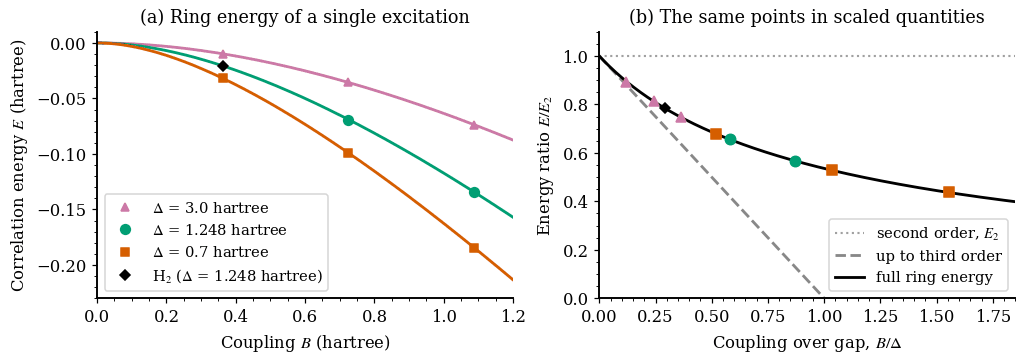

The falling curve in (b) doesn't mean that correlation weakens as the coupling grows, as you concluded. It shows the energy *relative to second order*, and that reference grows too.

**Start with (a).** Each colour fixes the orbital gap $\Delta$; moving right raises the Coulomb coupling $B$. Every curve goes down, so the correlation energy $E$ grows in magnitude. The black diamond is H₂ in a minimal basis. The other points are models with chosen gaps and with one, two or three times the H₂ coupling.

**Now divide by second order.** Panel (b) uses $E_2=-B^2/(4\Delta)$ as its unit. Take the last two orange squares. $B$ rises by a factor 1.5, so $E_2$ rises by 2.25, while the ratio drops from about 0.53 to 0.44. The energy itself must therefore grow by

$$2.25\times\frac{0.44}{0.53}\approx1.9.$$

Check that against the heights of the same two squares in (a).

**Then look at the colours in (b).** They all fall on one curve: the fraction of $E_2$ that survives depends only on $x=B/\Delta$. That is why the rightmost pink triangle, with three times the coupling of H₂, sits close to the diamond. The distance from the diamond up to the dotted line is the fraction of $E_2$ removed by screening in H₂.

**Finally, the dashed line.** Third order brings in the first screening correction, but overdoes it. Follow the line to zero: there it cancels second order completely, while the solid curve still keeps more than half.

Adding more orders cures this only for $x<\tfrac12$. The full ratio is

$$\frac{E}{E_2}=\frac{2}{1+x+\sqrt{1+2x}},$$

and its square root has a branch point at $x=-\tfrac12$, off the left edge of the plot. That limits the power series equally far to the right, although the solid curve passes $x=\tfrac12$ smoothly. See which colours lie entirely beyond it: for those points you need the full formula.

This "ring" energy is the direct random-phase approximation, which omits exchange between excitations, so the solid curve isn't the exact correlation energy.